# The spurious pressure of the second-order density expansion

Removing a liquid from a large volume $V$ costs the work $PV$, where $P$ is the pressure of the liquid. A density functional truncated at second order about that liquid charges $P_{\rm HNC}V$ instead, where $P_{\rm HNC}$ is set by the density, temperature and compressibility. The derivation below gives $P_{\rm HNC}$, shows that the truncated functional has no vapor phase, and finds the correction that restores the volume term of a solute's free energy.

## 1. Premises and conventions

The fluid is classical and consists of one kind of spherical particle. It has temperature $T$, with $\beta=1/k_BT$, and exchanges particles with a reservoir at chemical potential $\mu$. Densities are number densities, and chemical potentials and partial molar volumes are counted per particle.

By the variational principle of classical density functional theory, the equilibrium density $\rho(\mathbf r)$ in an external potential $U(\mathbf r)$ minimizes the grand potential

$$
\Omega[\rho]=k_BT\int\rho\,[\ln(\Lambda^3\rho)-1]\,d^3r+F_{\rm ex}[\rho]+\int (U-\mu)\,\rho\,d^3r. \tag{1}
$$

The first term is the ideal-gas free energy, with $\Lambda$ the thermal wavelength. The excess free energy $F_{\rm ex}$ contains the interactions between particles, so it vanishes for an empty system: $F_{\rm ex}[0]=0$. Setting the functional derivative of Eq. (1) to zero gives the equilibrium condition

$$
k_BT\ln[\Lambda^3\rho(\mathbf r)]+\frac{\delta F_{\rm ex}}{\delta\rho(\mathbf r)}+U(\mathbf r)=\mu. \tag{2}
$$

Four premises are used.

1. **Reference liquid.** For $U=0$ the fluid is a uniform liquid of density $\rho_b$ and pressure $P$, with a positive, finite compressibility. In a macroscopic volume $V_{\rm tot}$ its grand potential is $-PV_{\rm tot}$.
2. **Short-ranged response.** $F_{\rm ex}$ has two functional derivatives at $\rho_b$. The second defines the direct correlation function $c(r)$, which is integrable and decays at least exponentially.
3. **Solute.** The solute is a hard sphere held at a fixed position. The potential $U$ is infinite within a radius $R$ and zero outside. The excluded volume is $V=4\pi R^3/3$ and its area is $A=4\pi R^2$.
4. **Finite surface layer.** As $R$ grows, the density profile of the truncated functional tends to the profile at a flat wall. That profile is bounded, and it and its slope approach their bulk values exponentially with distance from the surface.

The sign and transform conventions for $c$ are

$$
c(|\mathbf r-\mathbf r'|)=-\beta\left.\frac{\delta^2F_{\rm ex}}{\delta\rho(\mathbf r)\,\delta\rho(\mathbf r')}\right|_{\rho_b},\qquad \hat c(k)=\int c(r)\,e^{-i\mathbf k\cdot\mathbf r}\,d^3r. \tag{3}
$$

We write $c_0=\hat c(0)$. This is the integral of $c(r)$ over all space and has the dimension of a volume. The symbol $o(V)$ denotes a term whose ratio to $V$ tends to zero as $R\to\infty$, and likewise for $o(A)$.

## 2. The quadratic functional

Let $\Delta\rho=\rho-\rho_b$. In the uniform liquid the first derivative of $F_{\rm ex}$ is the same at every point, and we call it $\mu_{\rm ex}$. Equation (2) with $U=0$ then reads

$$
\mu=k_BT\ln(\Lambda^3\rho_b)+\mu_{\rm ex}. \tag{4}
$$

The approximation under study replaces $F_{\rm ex}$ by its Taylor polynomial of second order and leaves the ideal-gas term intact:

$$
F^{(2)}_{\rm ex}[\rho]=F_{\rm ex}[\rho_b]+\mu_{\rm ex}\int\Delta\rho\,d^3r-\frac{k_BT}{2}\iint\Delta\rho(\mathbf r)\,c(|\mathbf r-\mathbf r'|)\,\Delta\rho(\mathbf r')\,d^3r\,d^3r'. \tag{5}
$$

Insert Eq. (5) into Eq. (1) and subtract the grand potential of the uniform liquid without the solute. The constant $F_{\rm ex}[\rho_b]$ drops out. The term linear in $\Delta\rho$ cancels against the part $\mu_{\rm ex}$ of the chemical potential in Eq. (4). The remaining part of $\mu$ combines with the ideal-gas terms, and $\Lambda$ cancels:

$$
\rho[\ln(\Lambda^3\rho)-1]-\rho_b[\ln(\Lambda^3\rho_b)-1]-\Delta\rho\,\ln(\Lambda^3\rho_b)=\rho\ln\frac{\rho}{\rho_b}-\Delta\rho .
$$

What is left is the Ramakrishnan–Yussouff or hypernetted-chain (HNC) functional,

$$
\beta\,\Delta\Omega_{\rm HNC}[\rho]=\int\left[\rho\ln\frac{\rho}{\rho_b}-\Delta\rho+\beta U\rho-\frac12\,\Delta\rho\,\gamma\right]d^3r, \tag{6}
$$

in which

$$
\gamma(\mathbf r)=\int c(|\mathbf r-\mathbf r'|)\,\Delta\rho(\mathbf r')\,d^3r'. \tag{7}
$$

The quantity $-k_BT\gamma$ acts as a potential that the disturbed liquid exerts on itself. In the variation of Eq. (6), the two factors of $\Delta\rho$ in the quadratic term contribute equally, because $c$ is symmetric in $\mathbf r$ and $\mathbf r'$. The stationary profile therefore obeys

$$
\rho(\mathbf r)=\rho_b\exp[-\beta U(\mathbf r)+\gamma(\mathbf r)]. \tag{8}
$$

The value of Eq. (6) on this profile, multiplied by $k_BT$, is the predicted work of inserting the solute, $W_{\rm HNC}$.

## 3. The link between $c_0$ and the compressibility

Change the density of the uniform liquid by a small constant $d\rho_b$. By Eq. (3), the first derivative of $F_{\rm ex}$ changes by $-k_BT\,c_0\,d\rho_b$. Equation (2) then gives

$$
\beta\,d\mu=\left(\frac1{\rho_b}-c_0\right)d\rho_b .
$$

At constant temperature the Gibbs–Duhem relation is $dP=\rho_b\,d\mu$, so that $\beta\,\partial P/\partial\rho_b=1-\rho_bc_0$.

The structure factor at zero wave number, $S_0=S(0)$, is the variance of the particle number in a macroscopic open volume divided by its mean. The grand-canonical fluctuation formula gives $S_0=(k_BT/\rho_b)\,\partial\rho_b/\partial\mu$. With the isothermal bulk modulus $K=\rho_b\,\partial P/\partial\rho_b$, these relations combine into

$$
\frac1{S_0}=1-\rho_bc_0=\frac{K}{\rho_bk_BT}. \tag{9}
$$

Premise 1 makes $S_0$ positive. A liquid that is stiffer than an ideal gas of the same density has $S_0<1$ and $c_0<0$.

## 4. The cost of an empty volume

### The full theory

The solute makes the volume $V$ inaccessible to the fluid. The grand potential is extensive, so to leading order in $V$ it changes from $-PV_{\rm tot}$ to $-P(V_{\rm tot}-V)$. The insertion work is the difference:

$$
W=PV+o(V). \tag{10}
$$

### The truncated theory

To evaluate Eq. (6) for large $R$, divide space into three regions.

**Deep inside the solute** the density is zero, so $\Delta\rho=-\rho_b$. The products $\rho\ln\rho$ and $U\rho$ vanish, the latter because Eq. (8) makes $\rho$ fall exponentially with $U$. At points much farther from the surface than the range of $c$, the convolution in Eq. (7) samples a constant, and $\gamma=-\rho_bc_0$. The integrand of Eq. (6) is then

$$
\rho_b-\frac12(-\rho_b)(-\rho_bc_0)=\rho_b-\frac12\rho_b^2c_0 .
$$

**Far outside the solute** $\Delta\rho$ tends to zero, and so does the integrand.

**Near the surface** the integrand departs from these two constant values. By premises 2 and 4 the departure is bounded and decays exponentially on both sides. Its integral per unit area thus tends to a constant, which we write as $\beta\sigma$.

Adding the three contributions gives

$$
W_{\rm HNC}=P_{\rm HNC}V+\sigma A+o(A), \tag{11}
$$

where, with Eq. (9) used to eliminate $c_0$,

$$
\boxed{\;\beta P_{\rm HNC}=\rho_b-\frac12\rho_b^2c_0=\frac{\rho_b}{2}\left(1+\frac1{S_0}\right).\;} \tag{12}
$$

The rearrangement of the liquid around the solute is included in this result. It enters $\sigma$ and leaves the coefficient of $V$ unchanged.

In terms of the bulk modulus, Eq. (12) reads

$$
P_{\rm HNC}=\frac12\,(\rho_bk_BT+K). \tag{13}
$$

The truncated functional thus charges the mean of the ideal-gas pressure and the bulk modulus. The true pressure does not appear in this expression. We call the difference $P_{\rm HNC}-P$ the spurious pressure. It is positive whenever $\rho_bk_BT+K>2P$.

## 5. The same pressure as a force on a wall

The coefficient in Eq. (12) can also be obtained from a force. Let a flat hard wall fill the half-space $z<0$, and let a prime denote $d/dz$. Integrating $c$ over the two directions parallel to the wall gives an even function $c_1(z)$ whose integral is $c_0$. Equation (7) becomes

$$
\gamma(z)=\int_{-\infty}^{\infty}c_1(z-s)\,\Delta\rho(s)\,ds .
$$

This function is continuous, with the limits $\gamma(-\infty)=-\rho_bc_0$ and $\gamma(+\infty)=0$.

First treat the wall as a steep, smooth potential. The force per unit area is $-\int\rho\,U'\,dz$, which by Eq. (8) equals $k_BT\rho_b\int e^{\gamma}\,(e^{-\beta U})'\,dz$. As the wall becomes hard, $e^{-\beta U}$ becomes a unit step and its derivative becomes a delta function. The force per area is then $k_BT\rho_be^{\gamma(0)}=k_BT\rho(0^+)$, where $\rho(0^+)$ is the density at contact.

To find the contact density, differentiate Eq. (8) for $z>0$, which gives $\rho'=\rho\gamma'$. Integrate this from the wall to infinity. On the right side the range can be extended over all $z$, since $\rho=0$ inside the wall. With $\rho=\rho_b+\Delta\rho$,

$$
\rho_b-\rho(0^+)=\rho_b^2c_0+J,\qquad J=\int_{-\infty}^{\infty}\Delta\rho\,\gamma'\,dz. \tag{14}
$$

Now integrate $J$ by parts, counting the jump at the wall as a delta function in $\Delta\rho'$. The product $\Delta\rho\,\gamma$ equals $\rho_b^2c_0$ at $-\infty$ and zero at $+\infty$, so

$$
J=-\rho_b^2c_0-\int_{-\infty}^{\infty}\Delta\rho'\,\gamma\,dz .
$$

In the last integral, write out $\gamma$ and exchange the order of integration. Because $c_1$ is even, the convolution moves onto $\Delta\rho'$ and turns it into $\gamma'$. That integral is therefore $J$ itself, and $J=-\rho_b^2c_0/2$. Equation (14) gives

$$
\rho(0^+)=\rho_b-\frac12\rho_b^2c_0=\beta P_{\rm HNC}. \tag{15}
$$

The truncated liquid pushes on the wall with the pressure $P_{\rm HNC}$, whatever the shape of $c(r)$. The spurious pressure is thus present in the density profile as well as in the free energy.

## 6. The absence of a vapor phase

A uniform phase is a minimum of the grand potential per volume, regarded as a function of density, and the value at the minimum is minus the pressure of that phase. Coexisting phases share $T$, $\mu$ and $P$. Coexistence of the reference liquid with a vapor therefore requires a second minimum, of equal depth, at a density below $\rho_b$.

Put $U=0$ and a uniform density $\rho=x\rho_b$ into Eq. (6), so that $\gamma=c_0\rho_b(x-1)$. With Eq. (9), the grand potential per volume, measured from that of the reference liquid, is

$$
\Delta\omega_{\rm HNC}=\rho_bk_BT\,w(x),\qquad w(x)=x\ln x-x+1+\frac12\left(\frac1{S_0}-1\right)(x-1)^2. \tag{16}
$$

The limit $x\to0$ returns $P_{\rm HNC}$. The first two derivatives are

$$
\frac{dw}{dx}=\ln x+\left(\frac1{S_0}-1\right)(x-1),\qquad \frac{d^2w}{dx^2}=\frac1x-1+\frac1{S_0}. \tag{17}
$$

Both $w$ and its slope vanish at $x=1$. For $0<x\le1$ we have $1/x\ge1$, so the curvature is at least $1/S_0$, which is positive. The slope is therefore negative throughout $0<x<1$. There is no stationary point below the liquid density, and hence neither a stable nor a metastable vapor.

Integrating the bound on the curvature twice, starting from $x=1$, gives

$$
\Delta\omega_{\rm HNC}\ge\frac K2\,(1-x)^2\qquad(0\le x\le1). \tag{18}
$$

If the reference liquid is saturated, the full theory has $\Delta\omega=0$ at the vapor density. The truncated theory puts the same state higher by at least the amount in Eq. (18).

Shifting the chemical potential at fixed $\rho_b$ and $c$ cannot create coexistence with a vapor. The shift adds a term linear in $x$ and leaves the curvature unchanged, so the range $0<x\le1$ still holds at most one minimum. For $S_0\le1$ the curvature is positive at every $x>0$, and no two uniform phases coexist at any chemical potential.

## 7. The origin of the spurious pressure

Let $f_{\rm ex}(\rho)$ be the excess free energy per volume of the uniform fluid, and let primes now denote density derivatives. For this section, suppose in addition that $f_{\rm ex}$ has three continuous derivatives on $0\le\rho\le\rho_b$.

At $\rho_b$ we have $f_{\rm ex}'=\mu_{\rm ex}$ and $f_{\rm ex}''=-k_BTc_0$. The pressure is $\rho_b\mu$ minus the total free energy per volume, which gives $P=\rho_bk_BT+\rho_bf_{\rm ex}'-f_{\rm ex}$. Subtracting this from Eq. (12) yields

$$
P_{\rm HNC}-P=\left[f_{\rm ex}-\rho f_{\rm ex}'+\frac12\rho^2f_{\rm ex}''\right]_{\rho=\rho_b}. \tag{19}
$$

The right side is the Taylor polynomial of Eq. (5), per volume, evaluated at zero density. The spurious pressure is thus the interaction free energy per volume that the truncated functional assigns to a vacuum, in violation of $F_{\rm ex}[0]=0$.

The bracket in Eq. (19) vanishes at $\rho=0$. When it is differentiated, all terms cancel except $\rho^2f_{\rm ex}'''/2$. Hence

$$
P_{\rm HNC}-P=\frac12\int_0^{\rho_b}\rho^2f_{\rm ex}'''(\rho)\,d\rho. \tag{20}
$$

The error collects the discarded third derivative over the whole range from vacuum to liquid. A part of $f_{\rm ex}$ proportional to $\rho^2$ contributes nothing to it at given $\rho_b$.

## 8. The correction for large solutes

By Eqs. (10) and (11), the error in the insertion work is $(P_{\rm HNC}-P)V+o(V)$. For a nonzero spurious pressure it grows as $R^3$. To remove it we use a volume that can be computed from the density profile.

The solute changes the number of fluid particles in the open system by $\Delta N=\int\Delta\rho\,d^3r$. In the full theory $\partial\Omega/\partial\mu=-N$, with and without the solute, so $\partial W/\partial\mu=-\Delta N$. With $dP=\rho_b\,d\mu$, the partial molar volume of the fixed solute is

$$
\bar V=\left(\frac{\partial W}{\partial P}\right)_T=-\frac{\Delta N}{\rho_b}. \tag{21}
$$

In the truncated theory we define $\bar V$ by the last expression, evaluated with the profile of Eq. (8). The interior of the solute contributes $-\rho_bV$ to $\Delta N$. By premise 4 the exterior contributes $\Gamma A+o(A)$, where $\Gamma=\int_0^\infty\Delta\rho\,dz$ is the adsorption at the flat wall. Therefore

$$
\bar V=V-\frac{\Gamma}{\rho_b}A+o(A), \tag{22}
$$

and $\bar V/V$ tends to 1 for a large solute.

Now subtract from $W_{\rm HNC}$ a term $\lambda\bar V$, with $\lambda$ independent of $R$. The result, divided by $V$, tends to $P_{\rm HNC}-\lambda$. Agreement with Eq. (10) requires $\lambda=P_{\rm HNC}-P$, and the corrected work is

$$
\boxed{\;W_{\rm corr}=W_{\rm HNC}-(P_{\rm HNC}-P)\,\bar V.\;} \tag{23}
$$

By Eq. (21), the correction removes the energy $(P_{\rm HNC}-P)/\rho_b$ for each particle that the solute expels to the reservoir. Inserting Eqs. (11) and (22) shows what remains:

$$
W_{\rm corr}=PV+\left[\sigma+(P_{\rm HNC}-P)\frac{\Gamma}{\rho_b}\right]A+o(A). \tag{24}
$$

The volume term is now that of the full theory. Subtracting $(P_{\rm HNC}-P)V$ instead would give the same volume term, with $\sigma$ as the surface coefficient. The argument therefore fixes the term proportional to $V$ and leaves the surface term undetermined. Equation (23) is established in this sense, under premises 1 to 4 and in the limit of large $R$.

## 9. Numerical illustration: a model of liquid nitrogen

Represent liquid nitrogen at $T$ = 77 K by a model fluid of hard spheres with a mean-field attraction. Its two parameters are assumed: a sphere diameter $d$ = 0.36 nm and an attraction strength $\varepsilon/k_B$ = 1400 K. All numbers below are results of this model.

With the packing fraction $\eta=\pi d^3\rho/6$ and the Carnahan–Starling form for the hard spheres, the model is defined by

$$
f_{\rm ex}(\rho)=\rho k_BT\,\frac{4\eta-3\eta^2}{(1-\eta)^2}-\varepsilon\eta\rho. \tag{25}
$$

The relations of Section 7 and Eqs. (4) and (9) give the pressure, chemical potential and structure factor:

$$
\frac{\beta P}{\rho}=\frac{1+\eta+\eta^2-\eta^3}{(1-\eta)^3}-\beta\varepsilon\eta, \tag{26}
$$

$$
\beta\mu=\ln\eta+\frac{8\eta-9\eta^2+3\eta^3}{(1-\eta)^3}-2\beta\varepsilon\eta+\text{const}, \tag{27}
$$

$$
\frac1{S_0}=\frac{1+4\eta+4\eta^2-4\eta^3+\eta^4}{(1-\eta)^4}-2\beta\varepsilon\eta. \tag{28}
$$

The constant in Eq. (27) is independent of density. We take the saturated liquid as the reference. Equating the pressures and the chemical potentials of two phases gives the packing fractions $\eta_b$ = 0.414 for the liquid and $\eta_v$ = 0.00246 for the vapor. Equations (26), (28), (9) and (12) then give the following values.

| Quantity | Model value |
|---|---|
| Liquid density $\rho_b$ | 17.0 nm⁻³ |
| Saturation pressure $P$ | 0.103 MPa |
| Structure factor $S_0$ | 0.0895 |
| $\rho_bc_0$ | −10.2 |
| Ideal-gas pressure $\rho_bk_BT$ | 18.0 MPa |
| Bulk modulus $K$ | 201 MPa |
| $P_{\rm HNC}$ | 110 MPa |

The ratio $P_{\rm HNC}/P$ is 1060. The attraction in Eq. (25) is proportional to $\rho^2$, so it drops out of Eqs. (19) and (20), which reduce to

$$
\frac{P_{\rm HNC}-P}{\rho_bk_BT}=\frac{\eta_b^2\,(5-2\eta_b)}{(1-\eta_b)^4}. \tag{29}
$$

The truncated functional thus overcharges each expelled molecule by 6.08 $k_BT$.

The next table compares Eq. (16) with the untruncated model, for which $\Delta\omega=\rho k_BT[\ln(\Lambda^3\rho)-1]+f_{\rm ex}(\rho)-\mu\rho+P$, with $\mu$ and $P$ those of the saturated liquid.

| $x=\rho/\rho_b$ | Untruncated $\Delta\omega$ (MPa) | $\Delta\omega_{\rm HNC}$ (MPa) |
|---|---|---|
| 1 (liquid) | 0 | 0 |
| 9/10 | 0.821 | 1.01 |
| 3/4 | 3.71 | 6.35 |
| 1/2 | 7.78 | 25.7 |
| 1/4 | 6.43 | 58.9 |
| 0.00593 (vapor) | 0 | 108 |
| 0 (empty) | 0.103 | 110 |

As the density falls, the untruncated function passes over a barrier and returns to zero at the vapor density. The truncated function rises all the way to $P_{\rm HNC}$.

How far below the liquid density does the truncation remain accurate? The figure shows both functions against $x$, with the saturated liquid at $T$ = 77 K as the reference, together with the lower bound of Eq. (18). They share their value, slope and curvature at $x=1$, but at $x=3/4$ the truncated function is already 1.7 times the untruncated one, and it stays above the parabola of the bound while the untruncated function turns down toward the vapor.

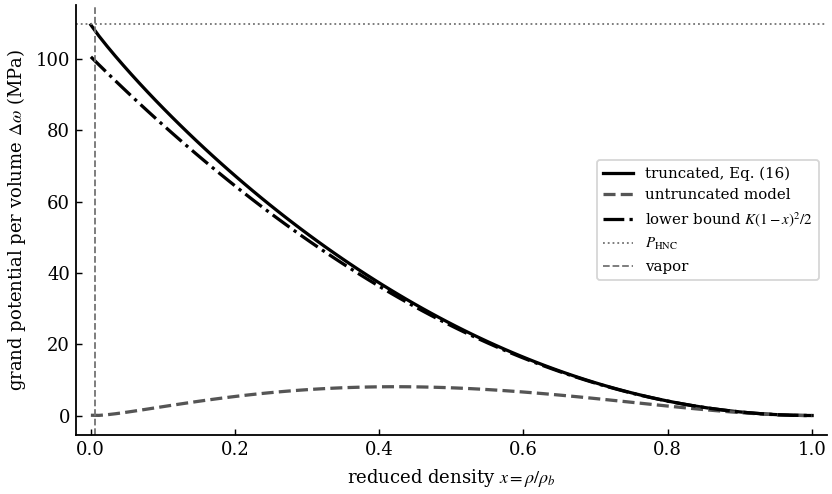

Finally, immerse a hard particle with an exclusion radius $R$ = 5 nm, so that $V$ = 524 nm³. For any $c(r)$ that has the model's $c_0$ and satisfies premises 2 and 4, the volume term of the truncated functional is $P_{\rm HNC}V$ = 359 eV. The volume term of the untruncated model is $PV$ = 0.337 eV. The volume part of the correction in Eq. (23) removes the difference, which is 99.91 percent of the uncorrected volume term.